\section*{Beam divergence and the illuminated depth of a slot end wall}

A beam tilted along a slot in a mask strikes the far end wall, the surface that has to recede if the slot is to grow longer. A parallel beam lights this wall down to a sharp shadow edge. Here we drop the assumption that the beam is parallel. For a small Gaussian spread of ray slopes about that of the beam axis, the edge becomes a band whose width is of first order in the angular spread, while the depth of half flux moves at second order.

\subsection*{Geometry and premises}

A rectangular slot of length $L$ passes through a mask of thickness $h$. The coordinate $x$ runs along the slot, with the near end wall at $x=0$ and the far end wall at $x=L$. The depth $z$ is measured down from the top of the mask. The beam axis is tilted from the wafer normal toward $+x$ by an angle $A$, with $0<A<\pi/2$. Angles in formulas are in radians. Four premises are kept throughout:
\begin{enumerate}
\item The walls are vertical, their top edges are sharp, and the shape is held fixed.
\item Particles travel in straight lines and stop at the first surface they meet.
\item Every ray lies in a plane parallel to the side walls, so the slot width does not enter.
\item The beam is uniform: $J$ particles cross unit area of the plane $z=0$ per unit time, with the same distribution of directions at every point.
\end{enumerate}

\subsection*{Where the parallel beam enters}

Label a ray by its entry point $x_0$ and its slope $s=\tan\theta$, where $\theta$ is its angle from the normal. Its path is $x=x_0+sz$. A ray with $s\le 0$ does not reach the far wall. A ray with $s>0$ meets the plane $x=L$ at the depth
\begin{equation}
z=\frac{L-x_0}{s}.
\label{eq:ray}
\end{equation}
Since $0<x_0<L$, rays of slope $s$ cover the depths from $0$ to $L/s$. Those entering through a strip of length $dx_0$ land on a strip of height $dx_0/s$, so their flux on the wall is $s$ times their flux through the opening.

Let $g(s)$ be the normalised distribution of slopes among the particles crossing $z=0$. The depth $z$ is reached by slopes between $0$ and $L/z$, so the direct flux per unit wall area is
\begin{equation}
F(z)=J\int_0^{L/z} s\,g(s)\,ds .
\label{eq:flux}
\end{equation}
The thickness does not appear in this integral. We therefore define $F$ for all $z>0$ and identify the wall with the part $z\le h$.

The assumption of a parallel beam enters at the next step, as the choice $g(s)=\delta(s-\tan A)$. Equation~\eqref{eq:flux} then gives $F=J\tan A$ where $L/z>\tan A$, and zero at greater depth. The wall is directly hit to the depth
\begin{equation}
d=\min(h,d_0),\qquad d_0=\frac{L}{\tan A},
\label{eq:parallel}
\end{equation}
and hitting the whole wall requires $\tan A\le L/h$, that is, $A\le A_0$ with $A_0=\arctan(L/h)$.

\subsection*{The flux of a divergent beam}

As a model of divergence, take $g$ to be a Gaussian with mean $\tan A$ and standard deviation $\sigma/\cos^2 A$. Because $ds=d\theta/\cos^2\theta$, the parameter $\sigma$ is, to first order, the standard deviation of the ray angle. The relative spread of the slopes is
\begin{equation}
\epsilon=\frac{\sigma}{\cos^2 A\,\tan A}=\frac{\sigma}{\sin A\cos A}.
\label{eq:eps}
\end{equation}

Write $\varphi(v)=e^{-v^2/2}/\sqrt{2\pi}$ for the standard normal density and $\Phi(u)=\int_{-\infty}^{u}\varphi(v)\,dv$ for its integral. Measure the flux against the parallel-beam value at the same tilt, $f=F/(J\tan A)$. The substitution $s=(1+\epsilon v)\tan A$ turns Eq.~\eqref{eq:flux} into
\begin{equation}
f=\int_{-1/\epsilon}^{u}(1+\epsilon v)\,\varphi(v)\,dv,
\qquad u=\frac{1}{\epsilon}\left(\frac{d_0}{z}-1\right).
\label{eq:scaled}
\end{equation}
Since $v\varphi=-\varphi'$, the integral is
\begin{equation}
f=\Phi(u)-\epsilon\,\varphi(u)+r,
\qquad r=\epsilon\,\varphi(1/\epsilon)-\Phi(-1/\epsilon).
\label{eq:profile}
\end{equation}
The constant $r$ equals $\int_{1/\epsilon}^{\infty}(\epsilon v-1)\varphi(v)\,dv$, so $0<r<\epsilon\,\varphi(1/\epsilon)$. It vanishes faster than any power of $\epsilon$ and drops out of the expansions below.

The term $\Phi(u)$ smooths the shadow edge. The term $-\epsilon\varphi(u)$ comes from the weight $s$ in Eq.~\eqref{eq:flux}: the most strongly tilted rays give the largest flux per particle, and they are the first to be shadowed as $z$ increases. At the old edge, $z=d_0$, the two terms give $1/2-\epsilon/\sqrt{2\pi}$.

\subsection*{The first correction}

The Gaussian contains arbitrarily small positive slopes, so every depth now receives some flux, and an illuminated depth has to refer to a level. The function $f$ falls steadily from $1+r$ to zero as $z$ increases. For each level $0<q<1$ there is therefore one depth $z_q$ with $f=q$, and the wall receives at least this level down to $\min(h,z_q)$.

Define $u_q$ by $\Phi(u_q)=q$, and expand for $\epsilon\ll 1$ at fixed $q$. By Taylor's theorem, $\Phi(u)-\epsilon\varphi(u)=\Phi(u-\epsilon)+O(\epsilon^2)$, so $f=q$ is reached at $u=u_q+\epsilon+O(\epsilon^2)$. Inserting this in $z=d_0/(1+\epsilon u)$ gives
\begin{equation}
z_q=d_0\left[1-u_q\,\epsilon+(u_q^2-1)\,\epsilon^2+O(\epsilon^3)\right].
\label{eq:depth}
\end{equation}
The first correction to the depth $d_0$ is thus
\begin{equation}
z_q-d_0=-u_q\,w+O(\epsilon^2),
\qquad w=\epsilon d_0=\frac{L\sigma}{\sin^2 A}.
\label{eq:width}
\end{equation}
Levels above one half move toward the top of the wall, and levels below one half move toward its foot. The length $w$ is the half-width of the band between the levels $\Phi(1)$ and $\Phi(-1)$. For $q=1/2$ we have $u_q=0$, so the first-order term vanishes and the leading shift is $-\epsilon^2 d_0$, smaller in magnitude than $w$ by the factor $\epsilon$.

The whole-wall condition becomes $z_q\ge h$. The derivative of $L\cot A$ with respect to $A$ is $-L/\sin^2 A$, so Eq.~\eqref{eq:width} can be written as $z_q=L\cot(A+u_q\sigma)+O(\sigma^2)$. The whole wall therefore receives at least the level $q$ when
\begin{equation}
A\le A_0-u_q\,\sigma+O(\sigma^2).
\label{eq:tilt}
\end{equation}

\subsection*{Size for a slot in a nitride mask}

Take a slot of length $L=20$~nm in a silicon nitride mask of thickness $h=60$~nm, with $A=20^\circ$. The nitride is treated as opaque under premise 2, so no material constant enters. A parallel beam gives $d_0=54.9$~nm and leaves a strip of height $5.1$~nm unlit at the foot of the wall. The tilt exceeds the limit $A_0=18.4^\circ$.

Now assume a spread $\sigma=2^\circ$; the numbers that follow belong to this model beam. Equations~\eqref{eq:eps} and~\eqref{eq:width} give $\epsilon=0.109$ and $w=5.97$~nm. The table lists $z_q$ in nm from Eq.~\eqref{eq:depth}, cut after the first and after the second order, beside the numerical root of $f=q$ from Eq.~\eqref{eq:profile}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$q$ & $u_q$ & first order & second order & numerical root \\
\hline
0.9 & $1.28$ & 47.30 & 47.72 & 47.77 \\
$1/2$ & $0$ & 54.95 & 54.30 & 54.31 \\
0.1 & $-1.28$ & 62.60 & 63.01 & 62.91 \\
\hline
\end{tabular}
\end{center}

The half-flux depth lies $0.64$~nm above the parallel-beam edge, a change of 1.2\%. The depth for $q=0.9$ lies $7.2$~nm above it, a change of 13\%. The depth in the last row exceeds $h$, so the flux stays above that level over the entire wall.

The sharp shadow edge of the parallel beam opens into a band that widens with the spread and reaches past the foot of the wall, while the depth of half flux barely moves. The figure shows the profile $f$ of Eq.~\eqref{eq:profile} against $z$ for $\sigma=2^\circ$ and for half that spread, beside the parallel-beam step at $d_0$, all with $L=20$~nm and $A=20^\circ$. Only the depths down to $h=60$~nm belong to the wall.

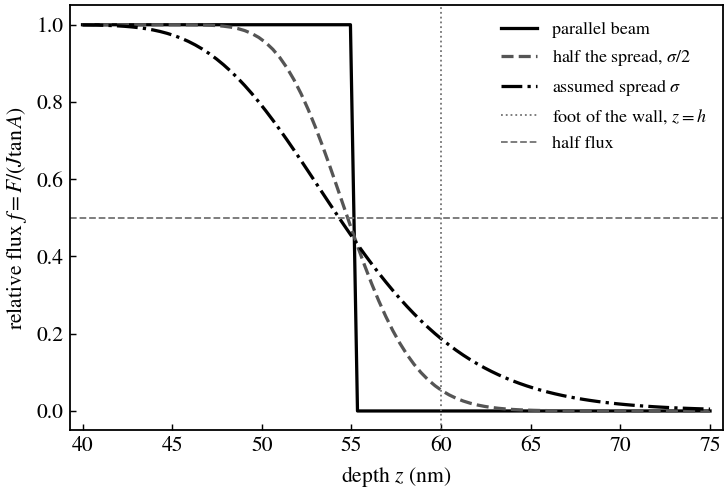

The half-width $w$ is larger than the strip that the parallel beam left unlit; the two are equal at $\sigma=(h-d_0)\sin^2 A/L=1.7^\circ$. At the foot, $z=h$, Eq.~\eqref{eq:scaled} gives $u=-0.775$, and Eq.~\eqref{eq:profile} gives $f=0.19$ in place of zero. With half the assumed spread, the value at the foot is $f=0.054$.

To deliver at least the level $q=0.9$ to the whole wall with $\sigma=2^\circ$, Eq.~\eqref{eq:tilt} lowers the largest tilt from $18.4^\circ$ to $15.9^\circ$. Solving $f=q$ at $z=h$ for $A$ with the full profile of Eq.~\eqref{eq:profile} gives $15.7^\circ$.